MODEL SPACE QUANTUM MONTE CARLO: EFFECTIVE HAMILTONIAN AND TRANSFER MATRIX EQUATION

Premises and conventions

The many-electron space is finite-dimensional. Its basis is orthonormal and consists of Slater determinants or of fixed combinations of determinants. H is the Hermitian matrix of the Hamiltonian in this basis, with ordered eigenvalues E_1 ≤ E_2 ≤ … . The basis is divided into a model space P with d functions and its complement Q. In blocks,

H = [[H_PP, H_PQ], [H_QP, H_QQ]], with H_QP = H_PQ†.

Imaginary time τ is measured in inverse energy (ħ = 1). A set of d state vectors is stored as the columns of C, with upper block C_P (d × d) and lower block C_Q. Wherever C_P is invertible, the transfer matrix T is defined by

C_Q = T C_P, that is, T = C_Q C_P⁻¹.   (1)

The unit matrix is written 1.

Part 1. Effective Hamiltonian and Bloch equation

Let the columns of C be d linearly independent eigenvectors of H, and let ε be the diagonal matrix of their eigenvalues. Then H C = C ε. The P rows of this equation, with (1) inserted, read

(H_PP + H_PQ T) C_P = C_P ε.

This is an eigenvalue equation in the model space for

H_eff = H_PP + H_PQ T,   H_eff C_P = C_P ε.   (2)

The eigenvalues of H_eff are therefore the d selected eigenvalues of H, and its eigenvectors are the P parts of the selected states. The Q rows read

(H_QP + H_QQ T) C_P = T C_P ε = T H_eff C_P,

where the last step uses (2). Multiplication by C_P⁻¹ from the right gives the generalised Bloch equation

H_QP + H_QQ T = T H_eff.   (3)

Part 2. Equation of motion of T

Now let C evolve by the imaginary-time Schrödinger equation dC/dτ = −H C. With (1), its two blocks are

dC_P/dτ = −(H_PP + H_PQ T) C_P = −H_eff C_P,
dC_Q/dτ = −(H_QP + H_QQ T) C_P.

Here H_eff is the matrix H_PP + H_PQ T formed with the current T. Differentiating C_Q = T C_P by the product rule gives

dC_Q/dτ = (dT/dτ) C_P + T dC_P/dτ = (dT/dτ − T H_eff) C_P.

Equating the two expressions for dC_Q/dτ and removing the invertible factor C_P yields

dT/dτ = −H_QP − H_QQ T + T H_eff.   (4)

The right side vanishes if and only if (3) holds, so the stationary points of (4) are the solutions of the Bloch equation.

An energy shift S leaves (4) unchanged. Replacing H by H − S adds +S T through H_QQ and −S T through H_eff, and the two terms cancel. More generally, T is unchanged when C is replaced by C G with any invertible d × d matrix G, because C_Q G (C_P G)⁻¹ = C_Q C_P⁻¹. Normalising or recombining the columns therefore does not affect T.

Part 3. Stationary points and the spectrum of H_eff

Let X be the matrix with upper block 1 and lower block T. The definition of H_eff and equation (3) are together equivalent to

H X = X H_eff.   (5)

If H_eff c = E c, then H (X c) = E (X c). The vector X c is nonzero because its upper block is c. Each eigenvalue of H_eff at a stationary point is thus an eigenvalue of H.

H_eff need not be Hermitian. Multiplying (5) by X† gives

X† H X = (1 + T†T) H_eff.   (6)

The left side is Hermitian and M = 1 + T†T is positive definite. Hence M^(1/2) H_eff M^(−1/2) = M^(−1/2) (X† H X) M^(−1/2) is Hermitian. It follows that H_eff has real eigenvalues and a complete set of d eigenvectors. The squared norm of the full state X c is c†M c, and its Q part contributes c†T†T c.

Part 4. The stationary point reached from T = 0

Assume E_(d+1) > E_d. Let V contain the d lowest orthonormal eigenvectors, with eigenvalue matrix ε, and let W contain the remaining ones, with eigenvalue matrix ω. Assume that the block V_P is invertible. Start with C_P = 1 and C_Q = 0, so that T(0) = 0.

First, T exists at all τ ≥ 0. The matrix exp(−Hτ) is positive definite, so its diagonal block C_P(τ) = [exp(−Hτ)]_PP is positive definite too, and hence invertible.

Second, the spectral expansion gives

C(τ) = V exp(−ετ) V_P† + W exp(−ωτ) W_P†.

Multiplication from the right by (V_P†)⁻¹ exp(ετ) leaves T unchanged, as shown in Part 2, and turns C(τ) into

V + W exp(−ωτ) K exp(ετ), with K = W_P† (V_P†)⁻¹.

The elements of the matrix between W and the right end are K_mk exp[−(ω_m − ε_k)τ]. Every difference ω_m − ε_k is at least E_(d+1) − E_d > 0, so these elements vanish as τ → ∞. Therefore

T(τ) → V_Q V_P⁻¹.   (7)

The flow selects the d lowest states. The smallest decay rate that can appear is E_(d+1) − E_d; energy differences inside the selected group do not limit the convergence.

Part 5. One state: Löwdin partitioning

Let c_k be an eigenvector of the stationary H_eff with eigenvalue E_k, and let E_k not be an eigenvalue of H_QQ. Applying (3) to c_k gives

H_QP c_k + H_QQ T c_k = E_k T c_k,

and therefore

T c_k = (E_k − H_QQ)⁻¹ H_QP c_k.   (8)

Define the energy-dependent matrices

T(E) = (E − H_QQ)⁻¹ H_QP,
H_eff(E) = H_PP + H_PQ (E − H_QQ)⁻¹ H_QP.   (9)

Inserting (8) into H_eff c_k = E_k c_k gives

H_eff(E_k) c_k = E_k c_k.   (10)

For d = 1 the vector c_k is a nonzero number and cancels from (8), so T = T(E_k) and H_eff = H_eff(E_k) = E_k. For d > 1, T and T(E_k) have the same action on c_k, while (8) does not require them to agree on other vectors. The energy-independent T combines d such conditions, one for each selected state.

The energy in (10) is found self-consistently. Let E lie below the lowest eigenvalue of H_QQ. Differentiating the inverse in (9) gives

dH_eff(E)/dE = −H_PQ (E − H_QQ)⁻² H_QP = −T(E)†T(E).   (11)

This derivative is negative semidefinite. By the min-max theorem for Hermitian matrices, each ordered eigenvalue μ_k(E) of H_eff(E) is non-increasing in E. Then μ_k(E) − E is strictly decreasing, and μ_k(E) = E has at most one solution for each k in this energy range.

Part 6. Stochastic form for one state

Replace H_eff in the last term of (4) by a fixed number E. The equation becomes linear:

dT/dτ = −H_QP − (H_QQ − E) T.   (12)

Its stationary point satisfies (E − H_QQ) T = H_QP, which is T(E) of (9).

Walkers sample (12) as follows. Choose a column α of T and let N_0 walkers represent unit amplitude on the model function α. Let n_i be the signed number of walkers on the function i in Q, so that n_i/N_0 estimates T_iα. In a time step δτ:

(a) The model function α adds to each i a signed integer of mean −δτ H_iα N_0.
(b) Each walker of sign s on j adds to each i ≠ j a signed integer of mean −δτ H_ij s.
(c) Each walker of sign s on i adds to i a signed integer of mean −δτ (H_ii − E) s.
(d) Pairs of opposite sign on the same function are removed, which leaves n_i unchanged.

A real mean m is realised by drawing the integer part of m, rounded down, plus 1 with probability equal to the remaining fraction. Adding the means and dividing by N_0, the average matrix ⟨T⟩ obeys

⟨T⟩_new = ⟨T⟩ − δτ [H_QP + (H_QQ − E) ⟨T⟩].   (13)

The fixed point of (13) is T(E) for every δτ > 0. The deviation from it is multiplied in each step by 1 − δτ (H_QQ − E). Let λ_max be the largest eigenvalue of H_QQ. With E below all eigenvalues of H_QQ, the deviation decays if

0 < δτ < 2/(λ_max − E),   (14)

since every eigenvalue of the multiplying matrix then lies between −1 and 1. Because H_PP + H_PQ T is linear in T, its average converges to H_eff(E).

The full equation (4) contains the quadratic term T H_PQ T. The average of a product equals the product of averages plus a covariance. If both factors come from the same population, the averaged equation therefore contains that covariance as an additional term. At fixed E this term is absent.

Part 7. Numerical illustration: ionic-covalent crossing in a model of LiH

The model describes the two valence electrons of the LiH molecule at internuclear distance R. Model function 1 is covalent: the singlet combination of the two determinants with one electron on Li and one on H. Model function 2 is ionic, Li⁺H⁻: the determinant with both valence electrons on H. The orbitals are taken as orthonormal. The covalent energy is set to zero at each R, and the ionic energy is modelled as

H_22(R) = Δ − e²/(4πε₀R),

with an assumed offset Δ = 4.5 eV. The bare energies cross where H_22 = 0:

R_c = e²/(4πε₀Δ) = 3.20 Å.

All further matrix elements are assumed parameters at R_c. The direct coupling is H_12 = −0.4 eV. Q contains two further singlet functions, 3 and 4, with energies 6.0 eV and 9.0 eV and mutual coupling 0.5 eV. The P-Q couplings are:

H_13 = 0.5 eV,   H_14 = 0.3 eV,
H_23 = 1.0 eV,   H_24 = −0.6 eV.

Step 1: energies. Solving det[E − H_eff(E)] = 0 with (9) gives

E_1 = −0.586 eV,   E_2 = 0.335 eV.

These coincide with the two lowest eigenvalues of the full 4 × 4 matrix. Both lie below the lowest eigenvalue of H_QQ, 5.92 eV.

The line μ = E meets each eigenvalue curve μ_k(E) of H_eff(E) just once in the plotted range, μ_1 at E_1 and μ_2 at E_2. The curves are drawn against the trial energy E at R_c, with H_12 = −0.4 eV and all other matrix elements held at the values given above.

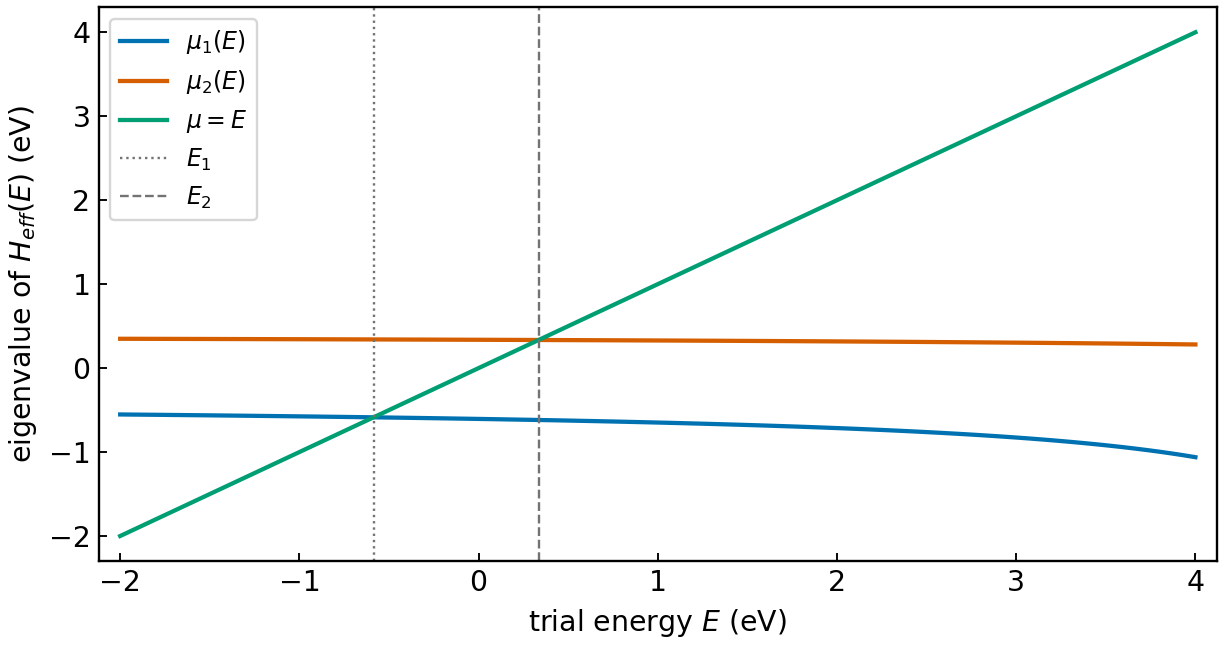

Step 2: transfer matrix. For each energy, the first row of (10) is solved by c_k = (H_eff(E_k)_12, E_k − H_eff(E_k)_11). Equation (8) supplies T c_k. Placing the two c_k in the columns of C_P and the two T c_k in the columns of C_Q gives T = C_Q C_P⁻¹:

T_31 = −0.0680,   T_32 = −0.162,
T_41 = −0.0332,   T_42 = 0.0756.

The flow (4), started at T = 0, leads to the same four entries. Its smallest possible decay rate is E_3 − E_2 = 5.80 eV in the chosen units of inverse time.

Step 3: effective Hamiltonian. From H_eff = H_PP + H_PQ T:

(H_eff)_11 = −0.0439 eV,   (H_eff)_12 = −0.458 eV,
(H_eff)_21 = −0.448 eV,   (H_eff)_22 = −0.208 eV.

The off-diagonal elements differ, so this H_eff is not Hermitian. Its trace and determinant equal E_1 + E_2 and E_1 E_2, which confirms that it carries the two energies of Step 1. At R_c the ionic diagonal element now lies below the covalent one, although the bare elements are equal there.

Step 4: gap and composition. The adiabatic gap at R_c is

E_2 − E_1 = 0.921 eV.

Without Q, the model-space matrix has eigenvalues ±|H_12| and a gap of 0.800 eV. Coupling to Q thus widens the gap in this model. The Q part of the normalised ground state has weight c_1†T†T c_1/(c_1†M c_1) = 2.86 %.

Step 5: one-state sampling. At E = E_1, condition (14) requires δτ < 0.207 eV⁻¹. An assumed step of 0.05 eV⁻¹ satisfies it, and repeated use of (13) from ⟨T⟩ = 0 leads to T(E_1). Its element T(E_1)_31 = −0.0738 differs from T_31 = −0.0680 of the two-state transfer matrix, while both matrices give the same Q part when applied to c_1, as (8) requires.

Final result: H_eff = H_PP + H_PQ T with dT/dτ = −H_QP − H_QQ T + T H_eff. In the LiH model at R_c it gives the energies −0.586 eV and 0.335 eV from a 2 × 2 matrix.